# Bessel-function self-bias of a capacitively coupled target

## 1. Conventions and premises

I consider a plane insulating target with a metal electrode on its back and a plasma in front of its face. A sheath separates the face from the plasma, and I want the mean voltage across this sheath when the voltage oscillates with a given amplitude. The geometry is one-dimensional, the units are SI, and charges, currents and powers are taken per unit area of the face.

The elementary charge is $e>0$, the electron mass is $m$, and the ion mass is $M$, with $M\gg m$. I write the electron temperature $T_e$ in volts, so that $eT_e$ is the thermal energy $k_BT$. The sheath voltage $V(t)$ is the potential of the face minus the potential of the sheath edge; a negative $V$ repels electrons and attracts ions. The current densities $J_i$ and $J_e$ are magnitudes, so $J_i-J_e$ is the net rate at which positive charge arrives on the face. With the drive frequency $f$, the angular frequency $\omega=2\pi f$ and the phase $\theta=\omega t$, the mean of a quantity $g$ over a cycle is

$$\langle g\rangle=\frac{1}{2\pi}\int_{-\pi}^{\pi}g(\theta)\,d\theta .$$

I work from six premises.

**P1. Sinusoidal sheath voltage.** The voltage across the sheath is

$$V(t)=V_{dc}+V_1\cos\theta ,\qquad V_1\ge 0. \tag{1}$$

The amplitude $V_1$ is given, and the self-bias $V_{dc}$ is the unknown. The back electrode is driven with whatever waveform produces (1) at the face.

**P2. Maxwellian electrons.** At the sheath edge, the electrons moving toward the face with normal velocity $v>0$ have the time-independent distribution

$$F(v)=n_s\sqrt{\frac{m}{2\pi eT_e}}\;\exp\left(-\frac{mv^2}{2eT_e}\right), \tag{2}$$

where $n_s$ is the density of the full Maxwellian of which (2) is one half.

**P3. Instantaneous barrier.** Each electron crosses the sheath, or is turned back, without collisions and in the potential of that instant. The potential falls monotonically from the edge to the face, which requires $V(t)\le 0$ throughout the cycle.

**P4. Constant ion current.** Singly charged positive ions of one species enter the sheath with density $n_s$ and with the Bohm speed $u_B=\sqrt{eT_e/M}$. They move in the time-averaged field, and no ion collides, is created or is lost inside the sheath.

**P5. Absorbing, insulating target.** The face keeps the charge of each particle that reaches it and emits no charged particles. The plate carries no conduction current.

**P6. Periodic state.** All charges in the system return to the same values after one period $1/f$.

## 2. The two currents and the floating potential

I first need the electron current at a given instantaneous voltage. By P3 the highest barrier that an electron meets is at the face, and its height is $-eV$. Energy conservation then lets the electron arrive if $mv^2/2\ge -eV$, that is, if its velocity at the edge is at least

$$v_{\min}=\sqrt{-2eV/m}.$$

The electrons with velocities between $v$ and $v+dv$ carry the flux $vF(v)\,dv$. By P5 each one that arrives is collected, so

$$J_e=e\,n_s\sqrt{\frac{m}{2\pi eT_e}}\int_{v_{\min}}^{\infty}v\,\exp\left(-\frac{mv^2}{2eT_e}\right)dv .$$

The integrand is the derivative of $-(eT_e/m)\exp(-mv^2/2eT_e)$. The integral is therefore $(eT_e/m)\exp(-mv_{\min}^2/2eT_e)$, and its exponent equals $V/T_e$. This gives

$$J_e=J_0\exp\left(\frac{V}{T_e}\right),\qquad J_0=e\,n_s\sqrt{\frac{eT_e}{2\pi m}},\qquad V\le 0. \tag{3}$$

Here $J_0$ is the current of all the incoming electrons, reached when the barrier vanishes.

By P4 the ions form a steady flow with no sources or sinks. Their flux at the face thus equals their flux at the edge:

$$J_i=e\,n_su_B=e\,n_s\sqrt{\frac{eT_e}{M}} . \tag{4}$$

I define the floating potential $V_f$ as the constant sheath voltage at which the two currents cancel. Setting (3) equal to (4) and taking the logarithm gives

$$V_f=-T_e\ln K,\qquad K=\frac{J_0}{J_i}=\sqrt{\frac{M}{2\pi m}} . \tag{5}$$

The density has dropped out. Since $M\gg m$, the ratio $K$ exceeds 1 and $V_f$ is negative, as (3) requires. Substituting $J_0=J_i\exp(-V_f/T_e)$ into (3) puts the electron current in the form that I use from here on:

$$J_e=J_i\exp\left(\frac{V-V_f}{T_e}\right). \tag{6}$$

## 3. The mean current vanishes

Let $\sigma$ be the free charge on the face. By P5 none of it leaks through the plate, so it changes at the rate at which the plasma delivers charge:

$$\frac{d\sigma}{dt}=J_i-J_e(t). \tag{7}$$

I integrate (7) over one period. The left side gives the change of $\sigma$ in that period, which is zero by P6. The right side gives $(J_i-\langle J_e\rangle)/f$, because $J_i$ is constant. Hence

$$\langle J_e\rangle=J_i . \tag{8}$$

The displacement current is the time derivative of the electric displacement, which is periodic, so its mean is zero as well. Condition (8) is therefore the same as the statement that the total current through the target has zero mean. It holds for any capacitance of the plate, since no capacitance entered (7).

## 4. The cycle average and the self-bias

I introduce the dimensionless amplitude

$$a=\frac{V_1}{T_e}.$$

Inserting (1) into (6) splits the exponential into a constant factor and a factor that depends on the phase. The constant factor comes out of the mean, and (8), divided by $J_i$, becomes

$$\exp\left(\frac{V_{dc}-V_f}{T_e}\right)\,\big\langle \exp(a\cos\theta)\big\rangle=1 . \tag{9}$$

To evaluate the remaining mean I expand the exponential in powers of $a\cos\theta$. The term of order $n$ is bounded in magnitude by $a^n/n!$, so the series converges uniformly in $\theta$ and may be averaged term by term:

$$\big\langle \exp(a\cos\theta)\big\rangle=\sum_{n=0}^{\infty}\frac{a^n}{n!}\,\langle\cos^n\theta\rangle .$$

I write $\cos\theta=[\exp(i\theta)+\exp(-i\theta)]/2$ and apply the binomial theorem. The power $\cos^n\theta$ becomes a sum of terms $2^{-n}\binom{n}{j}\exp[i(n-2j)\theta]$ with $j=0,\dots,n$, and a term has zero mean unless $n=2j$. The odd powers therefore average to zero, while for $n=2k$ the middle term survives:

$$\langle\cos^{2k}\theta\rangle=\frac{1}{4^k}\binom{2k}{k}=\frac{(2k)!}{4^k\,(k!)^2}.$$

The factor $(2k)!$ cancels the factorial of the exponential series, leaving

$$\big\langle \exp(a\cos\theta)\big\rangle=\sum_{k=0}^{\infty}\frac{(a/2)^{2k}}{(k!)^2}=I_0(a). \tag{10}$$

This series is the definition of the modified Bessel function of the first kind and order zero. It is positive, so I can put it into (9), take the logarithm and solve for the self-bias:

$$\boxed{\,V_{dc}=V_f-T_e\ln I_0\!\left(\frac{V_1}{T_e}\right)} \tag{11}$$

The left side of (9) increases strictly with $V_{dc}$, so this solution is unique. If I replace $V_{dc}$ in (1) by a trial value $V_0$ that respects P3, the same steps give the mean charging rate

$$\langle J_i-J_e\rangle=J_i\left[1-\exp\left(\frac{V_0-V_{dc}}{T_e}\right)\right].$$

A face held above the self-bias thus gains negative charge in each cycle, and a face held below it gains positive charge.

Within the premises, (11) contains neither the frequency, nor the density, nor any property of the plate. The ion mass enters through $V_f$. 

## 5. Bounds and slope

For $a>0$ the series (10) consists of 1 and further positive terms, so $I_0(a)>1$. The integrand $\exp(a\cos\theta)$ is smaller than $\exp(a)$ except at $\theta=0$, so $I_0(a)<\exp(a)$. Together these give $0<\ln I_0(a)<a$, and (11) yields

$$V_f-V_1<V_{dc}<V_f . \tag{12}$$

An oscillation of any nonzero amplitude therefore drives the mean voltage below the floating potential, by less than that amplitude.

For the slope I differentiate (10) under the mean, which gives the modified Bessel function of order one:

$$I_1(a)=\frac{dI_0}{da}=\big\langle\cos\theta\,\exp(a\cos\theta)\big\rangle .$$

The differentiated series has positive terms, so $I_1>0$ for $a>0$. Since $\cos\theta<1$ except at $\theta=0$, I also have $I_1<I_0$. Differentiating (11) at fixed $T_e$ then gives

$$\frac{\partial V_{dc}}{\partial V_1}=-\frac{I_1(a)}{I_0(a)},\qquad 0<\frac{I_1(a)}{I_0(a)}<1 . \tag{13}$$

The self-bias falls monotonically as the amplitude grows, by less than one volt for each volt of amplitude.

## 6. Small and large amplitude

For small $a$ the series (10) begins as $I_0=1+a^2/4+a^4/64+O(a^6)$. I use $\ln(1+x)=x-x^2/2+O(x^3)$, in which the fourth-order terms combine to $a^4/64-a^4/32=-a^4/64$. The result is

$$V_{dc}=V_f-\frac{V_1^2}{4T_e}+\frac{V_1^4}{64\,T_e^3}+O(T_ea^6). \tag{14}$$

The shift starts quadratically in the amplitude, and $V_1=0$ returns the floating potential.

For large $a$ I take the maximum $\exp(a)$ out of the integrand in (10) and use its symmetry in $\theta$ to integrate from $0$ to $\pi$. I then substitute $z=1-\cos\theta$, which runs from 0 to 2 and has $dz=\sin\theta\,d\theta=\sqrt{z(2-z)}\,d\theta$:

$$I_0(a)=\frac{\exp(a)}{\pi}\int_0^2\frac{\exp(-az)}{\sqrt{z(2-z)}}\,dz . \tag{15}$$

The factor that multiplies $\exp(-az)$ is integrable on this interval, and near $z=0$ it has the expansion

$$\frac{1}{\sqrt{z(2-z)}}=\frac{1}{\sqrt{2z}}\left(1+\frac{z}{4}+\frac{3z^2}{32}+\dots\right).$$

These are the conditions of Watson's lemma. The lemma gives the asymptotic series for large $a$ by integrating the expansion term by term from zero to infinity, with

$$\int_0^\infty z^{k-1/2}\exp(-az)\,dz=\frac{\Gamma(k+1/2)}{a^{k+1/2}} .$$

For $k=0,1,2$ the gamma function takes the values $\sqrt\pi$, $\sqrt\pi/2$ and $3\sqrt\pi/4$. Inserting them gives

$$I_0(a)=\frac{\exp(a)}{\sqrt{2\pi a}}\left[1+\frac{1}{8a}+\frac{9}{128a^2}+O(a^{-3})\right]. \tag{16}$$

In the logarithm of the bracket, the coefficient of $a^{-2}$ is $9/128-1/128=1/16$. Therefore

$$\ln I_0(a)=a-\frac12\ln(2\pi a)+\frac{1}{8a}+\frac{1}{16a^2}+O(a^{-3}). \tag{17}$$

I insert the first two terms into (11) and use $T_ea=V_1$ to obtain the large-amplitude form

$$\boxed{\,V_{dc}\simeq V_f-V_1+\frac{T_e}{2}\ln\frac{2\pi V_1}{T_e}} \tag{18}$$

By (17), the leading correction to be added to (18) is $-T_e/(8a)=-T_e^2/(8V_1)$, which tends to zero as the amplitude grows.

The self-bias bends from a parabola into a nearly straight line within a few $T_e$ of amplitude, as the plot of (11) against $V_1$ shows for argon ions and an assumed $T_e$ = 3 V, which give $V_f$ = -14.0 V. The quadratic term of (14) describes the shift well up to about $V_1=T_e$, while the large-amplitude form (18) lies only 0.11 V above the full result at $V_1=4T_e$. Throughout, the Bessel curve stays between the bounds $V_f-V_1$ and $V_f$ of (12).

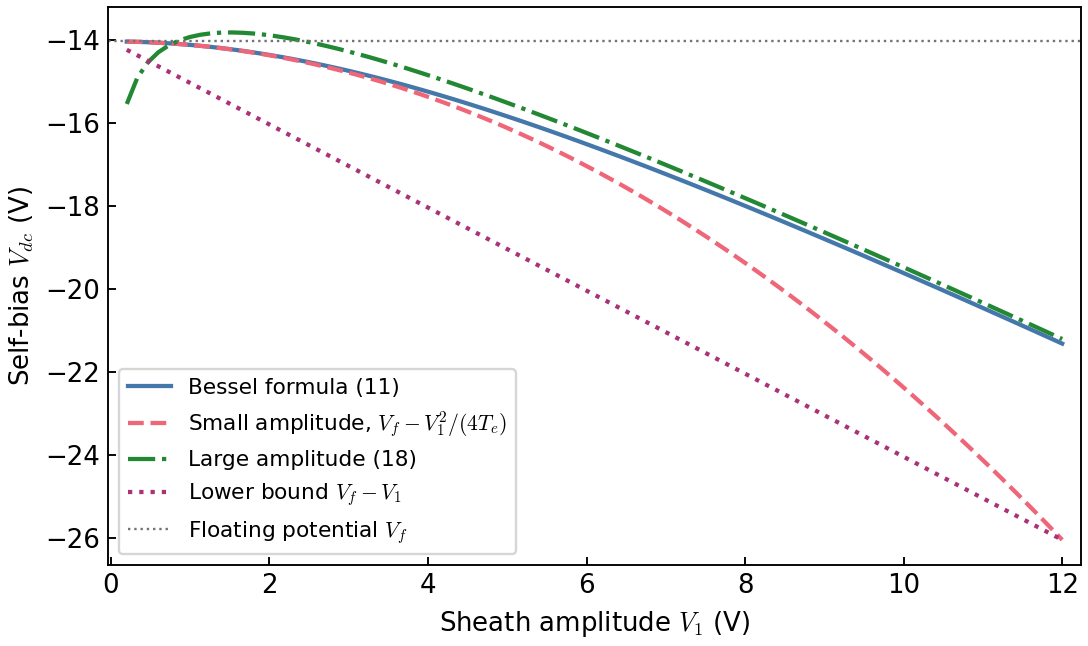

## 7. The electron pulse and the allowed amplitudes

With the self-bias known, I insert (1) and (11) into (6) to find the electron current at each phase:

$$\frac{J_e(\theta)}{J_i}=\frac{\exp(a\cos\theta)}{I_0(a)} . \tag{19}$$

The current peaks at $\theta=0$, where the barrier is lowest, and its peak value is $J_i\exp(a)/I_0(a)$. It falls to half of this value where $a(1-\cos\theta)=\ln 2$. For $a>(\ln 2)/2$ this equation has a solution, and the full duration of the pulse at half maximum is

$$\Delta t=\frac{2}{\omega}\arccos\left(1-\frac{\ln 2}{a}\right). \tag{20}$$

For large $a$ and phases of order $a^{-1/2}$, I can use $\cos\theta\simeq1-\theta^2/2$ together with (16). The pulse then becomes a Gaussian,

$$\frac{J_e}{J_i}\simeq\sqrt{2\pi a}\,\exp\left(-\frac{a\theta^2}{2}\right).$$

This accounts for the logarithm in (18). The electrons must deliver the ion charge of a whole cycle in a pulse whose width shrinks as $a^{-1/2}$, so their peak current is $\sqrt{2\pi a}$ times the ion current. By (6), such a current requires the voltage at the peak to lie $T_e\ln\sqrt{2\pi a}$ above $V_f$.

I still have to confirm that the solution respects the condition $V(t)\le0$ of P3. The highest voltage in the cycle is

$$V_{\max}=V_{dc}+V_1=V_f+T_e\left[a-\ln I_0(a)\right]. \tag{21}$$

At $a=0$ it equals $V_f$, which is negative. By (13) it increases strictly with $a$, and by (17) it grows without bound. It therefore passes through zero at a single amplitude $a_*$, and P3 requires $a\le a_*$. With (5), the equation for this amplitude is

$$\frac{\exp(a_*)}{I_0(a_*)}=K . \tag{22}$$

Comparison with (19) shows that at $a_*$ the peak electron current equals $KJ_i=J_0$, the entire incoming current.

Because $M\gg m$, both $K$ and $a_*$ are large, and I can solve (22) with (17). Taking the logarithm gives $\ln K=\tfrac12\ln(2\pi a_*)-1/(8a_*)+O(a_*^{-2})$. Doubling and exponentiating this gives $K^2/2\pi=a_*-1/4+O(a_*^{-1})$. With $K^2=M/2\pi m$ I obtain

$$a_*=\frac{M}{4\pi^2m}+\frac14+O\!\left(\frac{m}{M}\right). \tag{23}$$

The range of validity is now fixed: (11) holds under P1 to P6 for $0\le V_1\le a_*T_e$, and (18) needs $V_1\gg T_e$ in addition. Inside this range $V_{\max}\le0$ means $V_{dc}\le-V_1$. Combined with (12), this confines the self-bias to an interval of width $|V_f|$:

$$V_f-V_1<V_{dc}\le -V_1\qquad(0<V_1\le a_*T_e).$$

## 8. Ion energy and power

By P4 an ion enters with the kinetic energy $Mu_B^2/2=eT_e/2$ and moves in the time-averaged potential, which drops by $-V_{dc}$ between the edge and the face. It therefore strikes the target with the energy

$$E_i=e\left(\frac{T_e}{2}-V_{dc}\right). \tag{24}$$

An electron collected at phase $\theta$ loses the kinetic energy $-eV(\theta)$ on its way. I average this barrier over the collected electrons, weighting each phase by the current (19). Using the integral for $I_1$ from Section 5, the mean barrier in volts is

$$B=-\frac{\langle VJ_e\rangle}{J_i}=-V_{dc}-V_1\frac{I_1(a)}{I_0(a)} . \tag{25}$$

The sheath field gives the ions the power $-J_iV_{dc}$ and takes the power $J_iB$ from the collected electrons. The self-bias cancels in the difference, and the net power given to the collected particles is

$$P=-J_iV_{dc}-J_iB=J_iV_1\frac{I_1(a)}{I_0(a)} . \tag{26}$$

By (13) this power is positive and smaller than $J_iV_1$.

The same mean barrier fixes how the self-bias responds to the electron temperature. I write (11) as $V_{dc}=-T_e[\ln K+\ln I_0(a)]$ and differentiate at fixed $V_1$, using $\partial a/\partial T_e=-a/T_e$:

$$\frac{\partial V_{dc}}{\partial T_e}=-\ln K-\ln I_0(a)+a\,\frac{I_1(a)}{I_0(a)}=-\frac{B}{T_e} . \tag{27}$$

Since $B$ is positive under P3, hotter electrons make the self-bias more negative.

## 9. The bias against ground and the voltage on the plate

To refer the result to ground and to find the charge stored by the plate, I add two premises.

**P7. Grounded wall.** The rest of the plasma boundary is a grounded, absorbing wall. Its sheath obeys P2 to P4 with the same $T_e$ and the same ions, and carries no oscillating voltage. Its sheath edge is at the same potential as that of the target.

**P8. Dielectric plate.** The plate is a linear dielectric of thickness $d$ and relative permittivity $\varepsilon_r$, with no free charge in its volume. The field vanishes inside the back electrode and at the sheath edge. The back electrode has zero mean potential against ground.

Ionisation creates no net charge, and by P6 the charge between target and wall is periodic. The mean currents to the target and to the wall must therefore add to zero. The first is zero by (8), so the second is zero too, and the wall lies at $V_f$ relative to the sheath edge. The potential of the face against ground is then $U=V-V_f$, and its mean is the Bessel term by itself:

$$U_{dc}=-T_e\ln I_0\!\left(\frac{V_1}{T_e}\right). \tag{28}$$

This bias is independent of the ion mass, and by (12) its magnitude is smaller than $V_1$.

Let $Q_b$ be the charge on the back electrode, $U_b$ its potential against ground, and $Q_s$ the net space charge in the sheath. Gauss's law, applied between the two field-free planes of P8, gives $Q_b+\sigma+Q_s=0$. The field in the plate is uniform, so $Q_b=C(U_b-U)$ with $C=\varepsilon_r\varepsilon_0/d$. Eliminating $Q_b$ gives

$$U-U_b=\frac{\sigma+Q_s}{C}. \tag{29}$$

Since $\langle U_b\rangle=0$, the plate holds the whole mean voltage $U_{dc}$. The mean field in it has the magnitude $|U_{dc}|/d$, and the back electrode carries the mean charge $C|U_{dc}|$.

The oscillating part of $\sigma$ follows from (7) and (19). The two currents are equal at the phases $\pm\theta_0$, where $\cos\theta_0=[\ln I_0(a)]/a$; this ratio lies between 0 and 1 by Section 5. The surface charge falls during the fraction $\theta_0/\pi$ of the cycle in which $|\theta|<\theta_0$, and it rises during the rest. Integrating (7) over the rising part gives its peak-to-peak swing:

$$\Delta\sigma=\frac{2J_i}{\omega}\int_{\theta_0}^{\pi}\left[1-\frac{\exp(a\cos\theta)}{I_0(a)}\right]d\theta<\frac{J_i}{f}. \tag{30}$$

The inequality holds because the integrand is below 1 and the interval is shorter than $\pi$. The term $\sigma/C$ in the plate voltage (29) therefore swings by $\Delta\sigma/C$.

## 10. Numerical illustration: an alumina target in argon

I take an Al₂O₃ target driven at $f$ = 13.56 MHz with a sheath amplitude $V_1$ = 1000 V, in a plasma of Ar⁺ ions of mass 39.948 amu. I assume $T_e$ = 3 V, $n_s$ = 10¹⁶ m⁻³ and a plate thickness $d$ = 3 mm. These three are parameters of a model discharge, and the results below belong to that model. For the permittivity I use the compiled static value for corundum along the $c$ axis, $\varepsilon_r$ = 11.614 (Stokey 2021). I assume that the plate is a crystal with this axis along its normal and that the static value holds at the drive frequency and its harmonics.

The dimensionless amplitude is $a$ = 333.3, and (5) gives $K$ = 107.7. The first two terms of (23) give $a_*$ = 1845, which corresponds to a largest allowed amplitude of 5.53 kV. The chosen amplitude lies below this limit. The terms of the self-bias are:

| Quantity | Value (V) |
|---|---|
| Floating potential $V_f$, from (5) | -14.037 |
| Amplitude term $-V_1$ | -1000.000 |
| Logarithmic term $(T_e/2)\ln(2\pi a)$ | 11.471 |
| Their sum, the large-amplitude form (18) | -1002.566 |
| Self-bias $V_{dc}$ from the Bessel formula (11) | -1002.567 |

The Bessel formula differs from the large-amplitude form by −1.127 mV, and the leading correction $-T_e/(8a)$ is −1.125 mV. By (27), the self-bias changes with the assumed electron temperature at the rate of −1.36 V per volt.

The sheath voltage swings between -2002.6 V and $V_{\max}$ = -2.57 V, so it stays negative, as P3 requires. The ions enter at $u_B$ = 2.69 km/s and carry $J_i$ = 0.431 mA/cm². The electron current (19) peaks at 45.7 times this value. By (20) its pulse lasts 1.51 ns at half maximum, within a period of 73.7 ns.

Against ground, (28) puts the mean potential of the face at $U_{dc}$ = -988.5 V. The plate has $C$ = 3.43 pF/cm², so the back electrode carries a mean charge of 3.39 nC/cm², and the mean field in the plate is 3.30 kV/cm. The ions deliver $J_i/f$ = 31.8 pC/cm² in each cycle. By (30) the surface charge swings by 30.1 pC/cm², which makes the term $\sigma/C$ of the plate voltage swing by 8.78 V.

The collected electrons climb a mean barrier $B$ = 4.07 V, and the net power (26) given to the collected particles is 0.431 W/cm². With the self-bias $V_{dc}$ = -1002.6 V, (24) gives the energy with which the argon ions strike the alumina face as $E_i$ = 1004.1 eV.